SUPERHEATING OF A CRYSTAL: KINETIC AND ISENTROPIC LIMITS

Conventions

T is the absolute temperature, Tₘ the equilibrium melting temperature at zero pressure, and θ = T/Tₘ. The heat of fusion ΔH > 0, the entropy of fusion ΔS = ΔH/Tₘ and the heat capacities Cₛ (crystal) and Cₗ (melt) at constant pressure refer to the matter that fills unit volume of crystal at Tₘ. The crystal–melt interface has the constant, isotropic energy γ per area. k is Boltzmann's constant and ln the natural logarithm.

Statement

(a) Kinetic limit. Let Cₛ = Cₗ, and let melt nucleate homogeneously at the rate I = I₀ exp(−W*/kT) per volume and time, with constant I₀ and barrier W*. The rate reaches a chosen value Ic < I₀ at the one temperature θ > 1 that satisfies

θ(θ − 1)² = β/L, β = 16πγ³/(3kTₘΔH²), L = ln(I₀/Ic).

(b) Isentropic limit. Let Cₛ and Cₗ be constant with Cₛ > Cₗ. Crystal and melt have equal entropy at

Tᵢ = Tₘ exp[ΔS/(Cₛ − Cₗ)].

(c) Order. Let θᵢ = Tᵢ/Tₘ. With the heat capacities of (b) in the nucleation barrier too, the kinetic limit lies below Tᵢ if and only if

β/L < θᵢ[(θᵢ − 1)/ln θᵢ − 1]².

Problems 1 to 4 prove the statement. Problems 5 and 6 apply it to lead and indium particles in an aluminium conductor line.

Problem 1. The barrier

Let g > 0 be the Gibbs energy of the crystal minus that of the melt, per volume of crystal. A sphere of crystal of radius r turns into melt. The interface area is taken as 4πr², and the volume change on melting is taken to cause no strain energy around the nucleus. Show that the barrier is W* = 16πγ³/(3g²), and that g = ΔH(θ − 1) for Cₛ = Cₗ at zero pressure.

Solution

The work of forming the nucleus is

W(r) = 4πr²γ − (4/3)πr³g.

Its derivative 8πrγ − 4πr²g vanishes at r* = 2γ/g. There the second derivative is −8πγ, so r* is a maximum. Insertion gives

W* = 16πγ³/g² − 32πγ³/(3g²) = 16πγ³/(3g²).

At fixed pressure dg/dT equals the entropy of the melt minus that of the crystal. For Cₛ = Cₗ this difference keeps its value ΔH/Tₘ. Since g = 0 at Tₘ, integration gives g = ΔH(T − Tₘ)/Tₘ = ΔH(θ − 1).

Problem 2. The kinetic limit

Prove (a). Show also that for z = β/L ≤ 4/27 the limit is

θₖ = (2/3){1 + cos[(1/3) arccos(27z/2 − 1)]}.

Solution

Setting I = Ic gives W*/(kT) = L. With T = θTₘ and the barrier of Problem 1,

16πγ³/[3kTₘΔH² θ(θ − 1)²] = L,

which is θ(θ − 1)² = β/L. The left side has the derivative (θ − 1)(3θ − 1), which is positive for θ > 1. It rises from 0 without bound, so there is one root above 1.

For the closed form put θ = (2/3)(1 + cos φ) with 0 ≤ φ ≤ π/3, which covers 1 ≤ θ ≤ 4/3. The identity 4cos³φ − 3cos φ = cos 3φ turns the left side into (2/27)(1 + cos 3φ). Equating this to z gives cos 3φ = 27z/2 − 1, hence the stated root.

For a particle of volume V held at constant temperature for a time t, choose Ic = 1/(Vt). The expected number of nuclei is then 1 at the limit, and L = ln(I₀Vt). While I₀Vt > 1, a smaller particle has a smaller L, a larger z and therefore a higher limit.

Problem 3. The isentropic limit

Prove (b), and find the sign of the entropy difference on either side of Tᵢ.

Solution

The entropy of the melt minus that of the crystal is ΔS at Tₘ and changes with temperature at the rate (Cₗ − Cₛ)/T. Therefore

Sₗ − Sₛ = ΔS − (Cₛ − Cₗ) ln(T/Tₘ).

For Cₛ > Cₗ this falls steadily with T and vanishes at ln(T/Tₘ) = ΔS/(Cₛ − Cₗ), which is (b). Below Tᵢ the melt has the larger entropy, above Tᵢ the crystal. For Cₛ ≤ Cₗ the difference stays positive above Tₘ, and no isentropic limit exists there.

Problem 4. Which limit is lower

Statement (a) uses equal heat capacities and (b) unequal ones, so a comparison needs a common premise. Take Cₛ > Cₗ, both constant, and define κ = (Cₛ − Cₗ)/ΔS. Prove (c), and show that when the kinetic limit lies below Tᵢ, it is higher than the value from (a).

Solution

By Problem 3, ln θᵢ = 1/κ. Integrating dg/dT = Sₗ − Sₛ from Tₘ gives g = ΔH f(θ) with

f(θ) = (θ − 1) − κ(θ ln θ − θ + 1).

The condition W*/(kT) = L now reads

θ f(θ)² = β/L.

The derivative f′ = 1 − κ ln θ is positive for 1 ≤ θ < θᵢ and zero at θᵢ, so the driving force for melting is greatest at the isentropic temperature. On this interval θf² rises steadily from 0 to its value at θᵢ, where

f(θᵢ) = κ(θᵢ − 1) − 1 = (θᵢ − 1)/ln θᵢ − 1.

A root below θᵢ therefore exists if and only if β/L is smaller than θᵢ f(θᵢ)². This is (c).

The bracket θ ln θ − θ + 1 is zero at θ = 1 and has the derivative ln θ, so it is positive for θ > 1. Hence 0 < f < θ − 1 for 1 < θ ≤ θᵢ. At the root, θ(θ − 1)² exceeds β/L, and the root lies above that of (a).

Problem 5. Pressure from the aluminium matrix

A spherical particle of radius a with bulk modulus K and linear expansion coefficient αₚ sits in a large, isotropic, elastic matrix with shear modulus G and coefficient αₘ. Both are free of stress at T₀. Show that at temperature T the particle is under the pressure

p = B(T − T₀), B = 3(αₚ − αₘ)/[1/K + 3/(4G)],

with all coefficients constant. Then find the kinetic limit under this pressure for Cₛ = Cₗ, when melting expands the matter by the constant fraction δ of its crystal volume and p stays fixed while the nucleus forms.

Solution

Beyond its thermal expansion, the matrix is displaced radially by u = A/r². This field has zero divergence, satisfies elastic equilibrium and gives the radial stress 2G du/dr = −4GA/r³. Setting this to −p at r = a gives A = pa³/(4G), so the cavity wall has the extra strain u/a = p/(4G). The particle has the linear strain −(1/3)(p/K) from the pressure. Contact at r = a requires

αₚ(T − T₀) − (1/3)(p/K) = αₘ(T − T₀) + p/(4G),

which gives the stated p.

At fixed temperature, pressure changes g at the rate −δ, the crystal volume minus the melt volume. Hence g = ΔH(θ − 1) − pδ, and the limit satisfies

θ[(θ − 1) − δB(θTₘ − T₀)/ΔH]² = β/L

on the branch where the square bracket is positive. For αₚ > αₘ, δ > 0 and T > T₀ the pressure lowers g and raises the barrier.

Problem 6. Lead and indium particles in an aluminium line

Particles of radius 10 nm lie in an aluminium conductor line, far from its surfaces on the scale of a. They are held at constant temperature for 100 s. The aluminium stays solid, and its interface with the particles nucleates no melt. Find the kinetic and isentropic limits.

Model P represents the lead particle and model N the indium particle. Their melting data are assumed parameters:

P: Tₘ = 600 K, ΔH = 2.5 × 10⁸ J/m³, γ = 0.05 J/m².
N: Tₘ = 430 K, ΔH = 2 × 10⁸ J/m³, γ = 0.035 J/m².
Both: I₀ = 10³⁹ m⁻³ s⁻¹, and Cₛ − Cₗ = 4 × 10⁵ J/(m³ K) where unequal heat capacities are used.

Solution

Kinetic limit at zero pressure, equal heat capacities. The particle volume gives L = ln(I₀Vt) = 40.6. The closed form of Problem 2 then yields:

P: β = 4.05, β/L = 0.0997, θₖ = 1.279, Tₖ = 768 K.
N: β = 3.03, β/L = 0.0746, θₖ = 1.245, Tₖ = 535 K.

Both values of β/L are below 4/27, as the closed form requires. The critical radii r* = 2γ/[ΔH(θₖ − 1)] are 1.43 nm for P and 1.43 nm for N, smaller than the particle radius.

Isentropic limit and order. With the assumed difference of heat capacities, Problems 3 and 4 give:

P: θᵢ = 2.83, Tᵢ = 1700 K; kinetic limit 792 K.
N: θᵢ = 3.20, Tᵢ = 1380 K; kinetic limit 547 K.

The right side of (c) is 1.64 for P and 2.54 for N. Each exceeds its β/L, so in both models nucleation sets the lower limit. The isentropic values rest on carrying the constant heat capacities up to Tᵢ.

The driving force g/ΔH of model P at zero pressure is plotted against θ for equal heat capacities and for Cₛ − Cₗ = 4 × 10⁵ J/(m³ K), together with the value √[β/(Lθ)] needed for I = Ic at a particle radius of 10 nm and a holding time of 100 s. The crossings mark the kinetic limits, at θ = 1.28 for equal and θ = 1.32 for unequal heat capacities. Both lie far below θᵢ = 2.83, where the driving force for unequal heat capacities has its maximum.

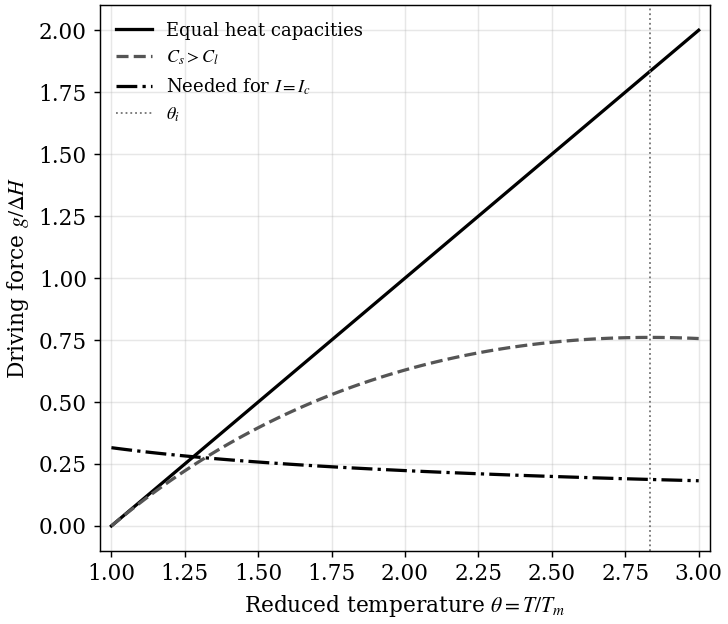

Matrix pressure on model P. The elastic constants compiled by Blaschke for room temperature are C₁₁ = 49.66 GPa and C₁₂ = 42.31 GPa for lead, and C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa for aluminium. The linear expansion coefficients at 293 K from Kaye and Laby Online are 28.9 ppm/K for lead and 23.1 ppm/K for aluminium. The model holds all of them constant up to the limit. It treats aluminium as isotropic with the Voigt shear modulus:

K = (C₁₁ + 2C₁₂)/3 = 44.8 GPa for lead,
G = (C₁₁ − C₁₂ + 3C₄₄)/5 = 26.3 GPa for aluminium.

Problem 5 gives B = 0.342 MPa/K. With an assumed stress-free temperature T₀ = 300 K and an assumed melting expansion δ = 0.035, the limit for equal heat capacities becomes θ = 1.300, or T = 780 K. The pressure there is 164 MPa. The matrix thus raises the kinetic limit of model P by 12 K above its zero-pressure value.